APPENDIX: SEPARABLE INDEPENDENT DEACTIVATION, FROM ACTIVITY LAWS TO REACTOR SIGNATURES

Conventions and premises

A reactant of concentration C is consumed at the rate r = a(t) k C per unit of bed volume and time. The rate constant k belongs to the fresh catalyst and has the unit of inverse time. The activity a is a pure number with a = 1 at t = 0 throughout the bed. It decays by

da/dt = −k_d a^m, with k_d > 0 and real m ≥ 0.

Deactivation is called separable because a multiplies a rate law that does not otherwise depend on catalyst age. It is called independent because no concentration enters da/dt. Temperature is uniform and constant, so k and k_d are constants and a has the same value everywhere in the bed.

The feed concentration C₀ and the volume flow Q are constant. The space time is τ = V/Q, where V is the bed volume. Transport resistances between gas and catalyst are left out of the model. The symbol ln denotes the natural logarithm.

Problem 1. The activity law

Find a(t) for every m ≥ 0, and the time at which the activity vanishes, if there is one.

Solution. Separation of variables gives a^(−m) da = −k_d dt. For m ≠ 1, integration from a = 1 at t = 0 gives

a^(1−m) = 1 + (m−1) k_d t,

a = [1 + (m−1) k_d t]^(−1/(m−1)).

For m = 1 the integral is ln a = −k_d t, hence

a = exp(−k_d t).

The second law is the limit of the first: with q = m − 1, the logarithm of the first law is −ln(1 + q k_d t)/q, which tends to −k_d t as q → 0.

For m > 1 the bracket grows without bound and a stays positive at every finite time. For m < 1 the bracket falls to zero at

t* = 1/[(1−m) k_d].

The power law then holds for t ≤ t*, and a = 0 afterwards. For m = 0 this continuation is part of the model: decay stops when no activity is left.

Problem 2. The batch that stops

A closed gas volume V_f, kept uniform in composition, is in contact with a bed of volume V. Find the concentration that remains as t → ∞.

Solution. The balance is V_f dC/dt = −V a k C. With k_b = kV/V_f it becomes d(ln C)/dt = −k_b a, so

ln(C₀/C) = k_b ∫₀ᵗ a dt′,

where C₀ now denotes the initial concentration. For m = 1,

ln(C₀/C) = (k_b/k_d) [1 − exp(−k_d t)],

ln(C₀/C_∞) = k_b/k_d.

The reaction stops with reactant left over, because the total activity supplied over all time is finite. When V_f = V, the constant k_b equals k.

For other orders, the decay law gives a dt = −a^(1−m) da/k_d. For m ≠ 2 the integral is therefore

∫₀ᵗ a dt′ = [1 − a^(2−m)]/[(2−m) k_d].

If m < 2, a tends to zero or reaches it, and ln(C₀/C_∞) = k_b/[(2−m) k_d]. At m = 1 this is the result above. If m = 2, the integral is ln(1 + k_d t)/k_d, which diverges. If m > 2, a^(2−m) grows without bound and the integral diverges too. A batch with m ≥ 2 thus consumes all its reactant as t → ∞, although its catalyst keeps losing activity.

Problem 3. The plug-flow bed

Gas passes through a bed of void fraction ε without axial mixing. The gas in the voids is the whole reactant inventory. Find the outlet concentration C(t) for m = 1, including the change of activity during the passage.

Solution. Let ζ run from 0 at the inlet to 1 at the outlet. The balance is

ε ∂C/∂t + (1/τ) ∂C/∂ζ = −a k C.

An element of gas needs the time θ = ετ to cross the bed, and along its path ε dC/dt = −a k C. An element that leaves at t ≥ θ entered at t − θ, so

ln(C₀/C) = (k/ε) ∫ a dt′, taken from t − θ to t.

Since 1/ε = τ/θ, the right side is kτ times the mean activity during the passage. With a = exp(−k_d t) and δ = k_d θ, this is

ln(C₀/C) = kτ exp(−k_d t) (e^δ − 1)/δ.

A second logarithm gives

ln ln(C₀/C) = ln(kτ) + ln[(e^δ − 1)/δ] − k_d t.

The slope against t is −k_d for every δ. The passage time enters the intercept alone. Its contribution lies between 0 and δ, because the mean activity lies between a(t) and a(t − θ) = e^δ a(t). In the quasi-steady limit δ → 0,

ln ln(C₀/C) = ln(kτ) − k_d t.

In the same limit, any order m obeys ln(C₀/C) = kτ a(t).

Problem 4. The mixed-flow reactor

The gas in the reactor is uniform and has the outlet composition. Find the corresponding straight line for m = 1 when accumulation of reactant in the gas is set to zero.

Solution. Inflow minus outflow equals consumption:

Q(C₀ − C) = V a k C.

Division by QC gives C₀/C − 1 = kτ a. With a = exp(−k_d t),

ln(C₀/C − 1) = ln(kτ) − k_d t.

Both flow reactors thus give a line of slope −k_d and intercept ln(kτ), but on different ordinates. The ordinate follows from the mixing pattern, and the time dependence follows from the activity law.

Problem 5. The reversible step to methanol

In a model of methanol synthesis, CO + 2 H₂ ⇌ CH₃OH, the hydrogen concentration and the volume flow are taken as constant. The net rate is assumed to be r = a (k C − k′ C_M), where C is the concentration of CO and C_M that of methanol. The feed contains no methanol. Adapt the signatures, and compare the loss of conversion with the loss of activity.

Solution. One CO gives one CH₃OH, so C_M = C₀ − C. Let K = k + k′. The rate vanishes at C_e = k′C₀/K, and

r = a K (C − C_e).

The activity multiplies both directions, so C_e does not change with catalyst age. Because C_e is constant, C − C_e obeys the earlier balances with K in place of k. Define the conversion x = 1 − C/C₀ and its equilibrium value x_e = 1 − C_e/C₀ = k/K. Then C − C_e = C₀(x_e − x), and in the quasi-steady limit

plug flow: Λ = ln[x_e/(x_e − x)] = Kτ a,

mixed flow: Λ = x/(x_e − x) = Kτ a.

For m = 1 both give ln Λ = ln(Kτ) − k_d t. With x_e = 1 the irreversible formulas return.

In plug flow x = x_e [1 − exp(−Kτ a)]. This is a strictly concave function of a that vanishes at a = 0. For 0 < a < 1 it therefore lies above its chord, and

x(a)/x(1) > a.

The relative conversion exceeds the activity. Reading a directly from x/x(1) underestimates the damage.

Problem 6. The order from three readings

Values Λ₀, Λ₁ and Λ₂ are known at the times 0, t₁ and 2t₁, and all are positive. Which relation between them does each order m require?

Solution. Since Λ = Kτ a, Problem 1 makes Λ^(1−m) a linear function of time for m ≠ 1. Its middle value is the mean of its outer values:

Λ₁ = {[Λ₀^(1−m) + Λ₂^(1−m)]/2}^(1/(1−m)).

For m = 1, ln Λ is linear and Λ₁ = √(Λ₀Λ₂). The required middle value is thus the power mean of exponent 1 − m:

m = 0: arithmetic mean, (Λ₀ + Λ₂)/2,
m = 1: geometric mean, √(Λ₀Λ₂),
m = 2: harmonic mean, 2/(1/Λ₀ + 1/Λ₂).

By the power-mean inequality, this value falls strictly as m rises when Λ₀ ≠ Λ₂. A middle reading above the arithmetic mean contradicts every m ≥ 0, and one below the harmonic mean contradicts every m ≤ 2.

Each power mean also increases with Λ₀ and with Λ₂. Bounds on the outer readings therefore turn directly into bounds on the middle one.

Problem 7. Ageing of a Cu/ZnO/Al₂O₃ bed

A model converter filled with Cu/ZnO/Al₂O₃ catalyst runs in plug flow under the premises of Problem 5. Its equilibrium conversion is assumed to be x_e = 0.60. The constructed readings of CO conversion are

t = 0: x₀ = 0.50,
t = 2000 h: x₁ = 0.42,
t = 4000 h: x₂ = 0.33.

Each reading has an assumed error of at most 0.005 in either direction. Test the orders 0, 1 and 2, and find k_d.

Solution. The plug-flow ordinate Λ = ln[x_e/(x_e − x)] gives

Λ₀ = 1.79, Λ₁ = 1.20, Λ₂ = 0.799.

The means of Problem 6, converted back by x = x_e(1 − e^(−Λ)), predict these middle conversions:

m = 0: 0.436,
m = 1: 0.419,
m = 2: 0.401.

The prediction for m = 1 differs from the reading by less than the error bound.

Which order leads from the first reading to the last by way of the middle one? The plot shows x(t) in plug flow for m = 0, 1 and 2 with x_e = 0.60, each curve drawn through the two outer readings. At 2000 h the curve for m = 0 runs above the reading and that for m = 2 below it, while the curve for m = 1 almost meets it.

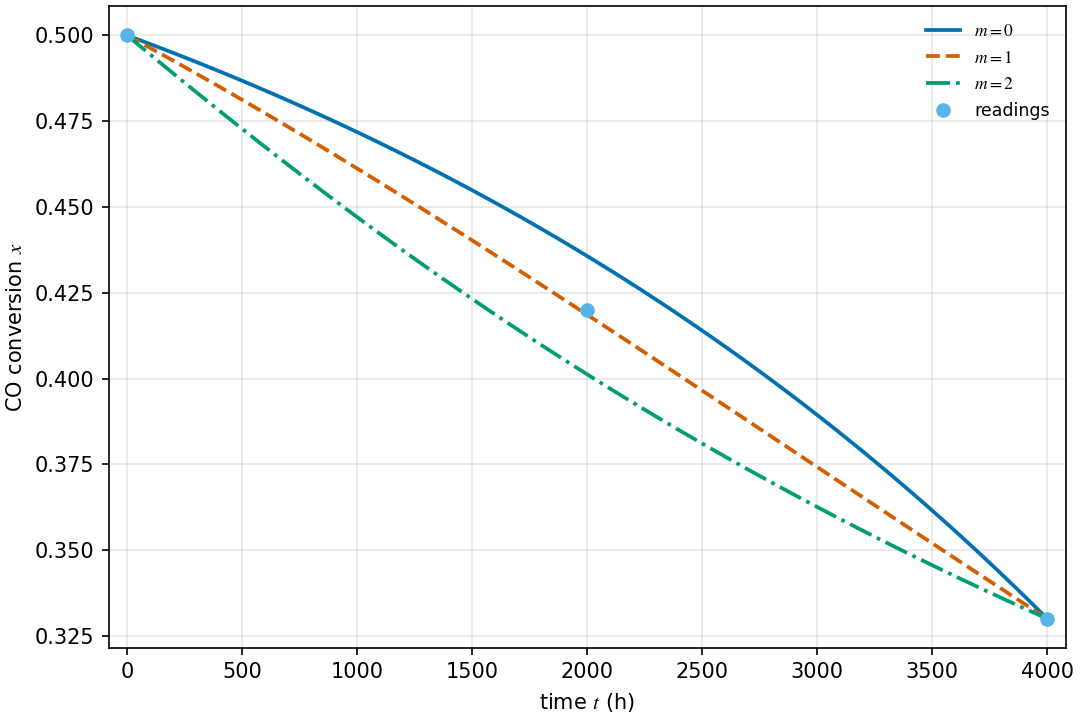

For m = 0, the lowest prediction arises when both outer readings are lowered by the error bound. It is 0.430, above the highest admissible middle value 0.425. For m = 2, the highest prediction arises when both outer readings are raised. It is 0.407, below the lowest admissible middle value 0.415. Both orders are excluded. Because the power mean falls with m, every m ≥ 2 is excluded as well. The readings confine the order to 0 < m < 2, and m = 1 is adopted for what follows.

The line through the first and last values of ln Λ gives

k_d = ln(Λ₀/Λ₂)/t₂ = 2.02 × 10⁻⁴ h⁻¹.

The error bounds on these two readings confine k_d to the range from 1.89 × 10⁻⁴ h⁻¹ to 2.15 × 10⁻⁴ h⁻¹.

At 4000 h the activity is Λ₂/Λ₀ = 0.446, whereas the relative conversion is x₂/x₀ = 0.660. This is the masking derived in Problem 5. To restore the initial conversion at that age, τa must return to its initial value, so the volume flow must be reduced to the fraction 0.446 of its initial value.

The choice of ordinate matters. If the same outer readings were evaluated with the mixed-flow form Λ = x/(x_e − x), the apparent decay constant would be 3.52 × 10⁻⁴ h⁻¹, larger than the plug-flow value.

Problem 8. Run length, mean conversion and the closed loop

The bed of Problem 7 is to be replaced when the conversion has fallen to x_f = 0.25 at constant flow. Find the run length t_f and the mean conversion over the run. For an assumed space time τ = 5 s and an assumed void fraction ε = 0.4, check the quasi-steady limit and find when a batch would reveal the decay.

Solution. The final ordinate is Λ_f = ln[x_e/(x_e − x_f)] = 0.539. From Λ_f = Λ₀ exp(−k_d t_f),

t_f = ln(Λ₀/Λ_f)/k_d = 5950 h.

With k_d expressed by the readings,

t_f = t₂ (ln Λ₀ − ln Λ_f)/(ln Λ₀ − ln Λ₂).

Since Λ_f < Λ₂, this expression falls with Λ₀ and rises with Λ₂. The error bounds therefore give a range from 5720 h to 6200 h, under the adopted order m = 1 and the assumed x_e.

The mean conversion is the time integral of x_e[1 − exp(−Λ₀e^(−k_d t))] divided by t_f. The substitution u = Λ₀e^(−k_d t), with dt = −du/(k_d u), gives

x_mean = x_e [1 − J/(k_d t_f)],

J = ∫ (e^(−u)/u) du, taken from Λ_f to Λ₀.

Here J = 0.450, and x_mean = 0.375.

The quasi-steady limit is checked with δ = k_d ετ = 1.12 × 10⁻⁷. By Problem 3, the passage time changes the intercept ln(Kτ) by less than this amount and leaves the slope unchanged.

The fresh rate constant is K = Λ₀/τ = 0.358 s⁻¹. For a closed loop with the same catalyst, Problem 2 applied to C − C_e gives

ln[(C₀ − C_e)/(C_∞ − C_e)] = (K/k_d)(V/V_f).

Half of the initial distance from equilibrium remains when the right side equals ln 2, hence when

V/V_f = k_d ln 2/K = 1.09 × 10⁻⁷.

A larger ratio of bed volume to gas volume leaves a smaller remainder. In this model the thousands of hours of ageing appear in the flow reactor as the slope of ln Λ, while a batch shows them as a halved approach to equilibrium at the stated volume ratio.